# Invariance of every Douglas–Kroll–Hess order under a constant potential shift

## Statement

Hartree atomic units are used, with $c=1/\alpha$ and the rest energy subtracted. For an electron in a static scalar potential $V$ (the potential-energy operator), the Dirac Hamiltonian is

$$H[V]=c\,\boldsymbol\alpha\cdot\mathbf p+(\beta-1)c^2+V .$$

Let $h_n[V]$ be its Douglas–Kroll–Hess Hamiltonian of order $n\ge 1$ (DKH$n$), counted in powers of $V$. For every real constant $D$,

$$\boxed{\,h_n[V+D]=h_n[V]+D\,}$$

The two Hamiltonians have the same eigenfunctions, and each eigenvalue shifts by $D$. Term by term, with $\mathcal E_k$ the even (block-diagonal) term of order $k$,

$$\mathcal E_1\to\mathcal E_1+D,\qquad \mathcal E_k\to\mathcal E_k\quad(k\neq1),$$

and all generators $W_k$ of the decoupling transformation are unchanged.

## Definitions

Put

$$E_p=\sqrt{c^2p^2+c^4},\quad A=\sqrt{\frac{E_p+c^2}{2E_p}},\quad K=\frac{c}{E_p+c^2},\quad b=K\,\boldsymbol\alpha\cdot\mathbf p .$$

The free-particle transformation $U_0=A(1+\beta b)$ turns $H[V]$ into $\mathcal E_0+\mathcal E_1+\mathcal O_1$, where

$$\mathcal E_0=\beta E_p-c^2,\qquad \mathcal E_1=A(V+bVb)A,\qquad \mathcal O_1=\beta A[b,V]A .$$

Even operators commute with $\beta$; odd ones anticommute with it. The later steps are $H^{(k)}=e^{W_k}H^{(k-1)}e^{-W_k}$, starting from $H^{(0)}=\mathcal E_0+\mathcal E_1+\mathcal O_1$. Each $W_k$ is odd, anti-Hermitian and of order $k$ in $V$. It removes the odd term $\mathcal O_k^{(k-1)}$ of order $k$ in $H^{(k-1)}$:

$$[W_k,\mathcal E_0]=-\mathcal O_k^{(k-1)} .$$

In momentum space this has the unique solution

$$W_k(\mathbf p,\mathbf p')=\frac{\beta\,\mathcal O_k^{(k-1)}(\mathbf p,\mathbf p')}{E_p+E_{p'}} .$$

DKH$n$ keeps the even terms of orders 0 to $n$ in $H^{(n)}$, restricted to the upper components ($\beta=1$). Steps beyond $n$ cannot change them, because a generator of order $k>n$ contributes at order $k$ or higher.

## First derivation: commutator recursion

**Start.** Since $(\boldsymbol\alpha\cdot\mathbf p)^2=p^2$, one has $b^2=K^2p^2$, and

$$1+K^2p^2=1+\frac{E_p^2-c^4}{(E_p+c^2)^2}=1+\frac{E_p-c^2}{E_p+c^2}=\frac{2E_p}{E_p+c^2}=\frac1{A^2}.$$

A constant commutes with $A$ and $b$. Replacing $V$ by $V+D$ therefore gives

$$\mathcal E_1\to\mathcal E_1+D\,A^2(1+K^2p^2)=\mathcal E_1+D,\qquad \mathcal O_1\to\mathcal O_1+D\,\beta A[b,1]A=\mathcal O_1 .$$

The term $\mathcal E_0$ does not contain $V$.

**Induction.** Suppose that in $H^{(k-1)}$ the shift adds $D$ to the even term of order 1 and changes nothing else. The odd term $\mathcal O_k^{(k-1)}$ is then unchanged. Since $\mathcal E_0$ is unchanged too, so is $W_k$.

Let $H_m^{(k)}$ be the complete term of order $m$. Expanding the exponentials gives

$$H_m^{(k)}=\sum_{j\ge0,\;jk\le m}\frac1{j!}\,\underbrace{[W_k,[W_k,\dots[W_k}_{j},H_{m-jk}^{(k-1)}]\dots]] .$$

The added constant enters through $H_1^{(k-1)}$. For $j\ge1$ its innermost commutator is $[W_k,D]=0$. For $j=0$ it remains as $D$ in the term $m=1$. Hence $H^{(k)}$ has the property assumed for $H^{(k-1)}$, and the induction is complete.

Summing the even terms through order $n$ gives $h_n[V+D]=h_n[V]+D$.

**Explicit low orders.** The first step gives

$$\mathcal E_2=\tfrac12[W_1,\mathcal O_1],\qquad \mathcal E_3=\tfrac12[W_1,[W_1,\mathcal E_1]] .$$

The first contains two unchanged operators. The second contains $\mathcal E_1$ inside a commutator, where $D$ drops out.

## Second derivation: spectral projector

This route obtains the generators from the positive-energy subspace, without following the odd terms.

**The projector ignores $D$.** Work in a finite matrix representation in which $U_0$ is unitary and $\mathcal E_0$ is block diagonal. Introduce an order-counting parameter $\lambda$:

$$H(\lambda)=\mathcal E_0+\lambda(\mathcal E_1+\mathcal O_1)=\mathcal E_0+\lambda U_0VU_0^\dagger .$$

The upper eigenvalues of $\mathcal E_0$ are nonnegative and the lower ones are at most $-2c^2$. Let a closed contour $\Gamma$ enclose all upper eigenvalues and no lower one. For sufficiently small $|\lambda|$,

$$P(\lambda)=\frac1{2\pi i}\oint_\Gamma\frac{dz}{z-H(\lambda)}$$

is the projector on the upper group of states and is analytic in $\lambda$.

Because $U_0DU_0^\dagger=D$, the shifted problem has $H_D(\lambda)=H(\lambda)+\lambda D$. Substituting $\zeta=z-\lambda D$,

$$P_D(\lambda)=\frac1{2\pi i}\oint_{\Gamma-\lambda D}\frac{d\zeta}{\zeta-H(\lambda)}=P(\lambda),$$

since for small $|\lambda|$ the displaced contour encloses the same eigenvalues. All Taylor coefficients of the two projectors agree.

**The projector fixes the generators.** Let

$$U_k(\lambda)=e^{\lambda^kW_k}\cdots e^{\lambda W_1},\qquad P^{(k)}=U_kPU_k^\dagger,\qquad P^{(0)}=P .$$

Through order $\lambda^k$ the matrix $U_kHU_k^\dagger$ is even. The contour integral of a block-diagonal resolvent is 1 on the upper block and 0 on the lower block, so

$$P^{(k)}=P_0+O(\lambda^{k+1}),\qquad P_0=\tfrac12(1+\beta).$$

Let $P_k^{(k-1)}$ be the coefficient of $\lambda^k$ in $P^{(k-1)}$. The coefficient of $\lambda^k$ in $P^{(k)}=e^{\lambda^kW_k}P^{(k-1)}e^{-\lambda^kW_k}$ must vanish:

$$0=P_k^{(k-1)}+[W_k,P_0]=P_k^{(k-1)}+W_k\beta .$$

The last step uses $\beta W_k=-W_k\beta$. Thus

$$W_k=-P_k^{(k-1)}\beta .$$

Starting from $P$, this formula yields $W_1,W_2,\dots$ in succession. Equal projectors give equal generators, so $V$ and $V+D$ share every $U_k$.

**The Hamiltonian.** Unitarity now gives

$$U_n(H+\lambda D)U_n^\dagger=U_nHU_n^\dagger+\lambda D .$$

The coefficient of $\lambda$ gains $D$ and every other coefficient stays the same. Taking coefficients through order $n$, adding them at $\lambda=1$ and restricting to the upper block proves the result. This sum is a finite polynomial, so no convergence of the full series at $\lambda=1$ is needed.

**Two-state illustration.** Take energies $\pm\varepsilon$, with a common offset omitted, diagonal perturbations $v$ and $u$, and coupling $o$. Both routes give the upper-right elements

$$(W_1)_{+-}=\frac{o}{2\varepsilon},\qquad (W_2)_{+-}=\frac{o(u-v)}{4\varepsilon^2}.$$

A constant adds $D$ to both $u$ and $v$ and cancels in their difference.

## Application: outer-shell screening of the Cs 1s level

**Model.** Take a point nucleus with $Z=$ 55 and one electron confined to a sphere of assumed radius $L=$ 0.08 Å. Represent the outer shell by an assumed number $N_s=$ 8 of electrons, spread uniformly over a thin concentric sphere of assumed radius $R_s=$ 1 Å. Since $L<R_s$, Newton's shell theorem makes their repulsion constant throughout the region open to the electron:

$$D=\frac{N_s}{R_s}\quad\text{(atomic units)},$$

which equals 115.197 eV. The boxed result gives this value as the upward shift of the 1s level at every DKH order. The numbers below belong to this model.

**Basis.** For $s_{1/2}$ states use an assumed number 24 of radial functions

$$f_n=\sqrt{\frac2L}\,\frac{\sin k_nr}{r},\qquad k_n=\frac{n\pi}{L},$$

multiplied by $1/\sqrt{4\pi}$ and a spinor. The lower functions are $\boldsymbol\sigma\cdot\mathbf p f_n/k_n$. Both sets are orthonormal: the $f_n$ vanish at $r=L$, so integration by parts gives $\langle\boldsymbol\sigma\cdot\mathbf p f_n|\boldsymbol\sigma\cdot\mathbf p f_m\rangle=k_n^2\delta_{nm}$.

With $\operatorname{Cin}(x)=\int_0^x(1-\cos t)\,dt/t$, the matrix of $1/r$ in the upper functions is

$$M_{nm}=\frac{\operatorname{Cin}((n+m)\pi)-\operatorname{Cin}(|n-m|\pi)}{L}.$$

For the lower functions, use

$$2\nabla f_n\cdot\nabla f_m=\nabla^2(f_nf_m)+(k_n^2+k_m^2)f_nf_m$$

and $\nabla^2(1/r)=-4\pi\delta(\mathbf r)$. The surface terms vanish because $f_nf_m$ and its radial derivative are zero at $r=L$. With $f_n(0)=\sqrt{2/L}\,k_n$, the nuclear potential matrices are

$$V^+_{nm}=-ZM_{nm},\qquad V^-_{nm}=-Z\left[\frac{n^2+m^2}{2nm}M_{nm}-\frac1L\right].$$

The shift adds $D$ times the unit matrix to both.

**DKH matrices.** In this basis $A$, $E_p$ and $b=Kk_n$ are diagonal matrices. The blocks are

$$\mathcal E_1^+=A(V^++bV^-b)A,\quad \mathcal E_1^-=A(V^-+bV^+b)A,\quad o=A(bV^--V^+b)A,$$

with $w_{nm}=o_{nm}/(E_n+E_m)$, where $E_n$ is $E_p$ at $p=k_n$. The upper blocks of the next two orders are

$$\mathcal E_2^+=\tfrac12(wo^{T}+ow^{T}),\qquad \mathcal E_3^+=w\mathcal E_1^-w^{T}-\tfrac12(ww^{T}\mathcal E_1^++\mathcal E_1^+ww^{T}).$$

In $\mathcal E_3^+$ the shift adds $Dww^T-Dww^T=0$.

The lowest eigenvalues, and the lowest positive-energy eigenvalue of the Dirac matrix in the same basis, are:

| Hamiltonian | 1s level with $V$ / keV | 1s level with $V+D$ / keV | Shift / eV |
|---|---:|---:|---:|
| DKH1 | −42.9834 | −42.8682 | 115.197 |
| DKH2 | −42.5083 | −42.3931 | 115.197 |
| DKH3 | −42.5102 | −42.3950 | 115.197 |
| Dirac matrix | −42.5105 | −42.3953 | 115.197 |

The levels depend on the order; their shifts do not.

**Consequence of an inconsistent shift.** Suppose $D$ is added to $V^+$ but not to $V^-$ in DKH1. The Hamiltonian then gains $DA^2$ instead of $D$. In this basis $p>0$, so

$$\tfrac12<A^2=\tfrac12\left(1+\frac{c^2}{E_p}\right)<1 .$$

For $D>0$, the min–max theorem puts the resulting level shift between $D/2$ and $D$. In the model it is 110.981 eV. 

The part of $D$ that enters through $V^+$ falls from nearly all of it at small momentum towards one half at large momentum, while the part through $V^-$ makes up the difference, so that their sum stays constant. Plotted are the two fractions $A^2$ and $A^2K^2p^2$ and their sum against $p/c$; they depend on no other parameter.

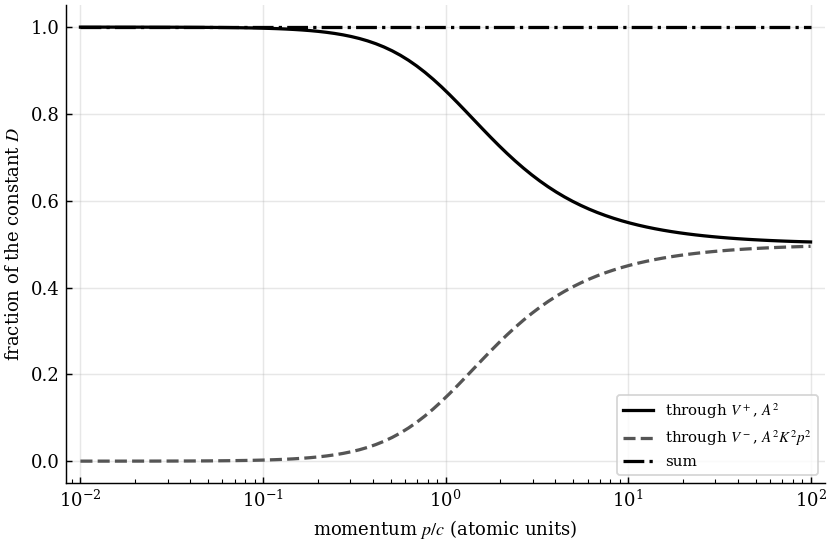

## What each route assumes

**Both routes** assume a real, spatially constant and time-independent $D$, counted as part of $V$; the free-particle $U_0$; and odd exponential generators fixed order by order by removal of the odd terms.

**The commutator recursion** assumes that the operator products at each retained order are defined on a common domain, and that the equation for $W_k$ is solved with the free-particle denominators $E_p+E_{p'}$. It needs neither a finite basis nor a spectral projector. In a matrix representation with orthonormal upper and lower functions it requires that $D$ enter both diagonal potential blocks as $D$ times the unit matrix.

**The projector route** assumes a finite matrix representation with orthonormal upper and lower functions, a unitary $U_0$, and the gap between the upper and lower eigenvalues of $\mathcal E_0$. It uses analyticity near $\lambda=0$ to identify Taylor coefficients. It needs no explicit solution for $W_k$ with energy denominators and no nested-commutator expansion of the Hamiltonian.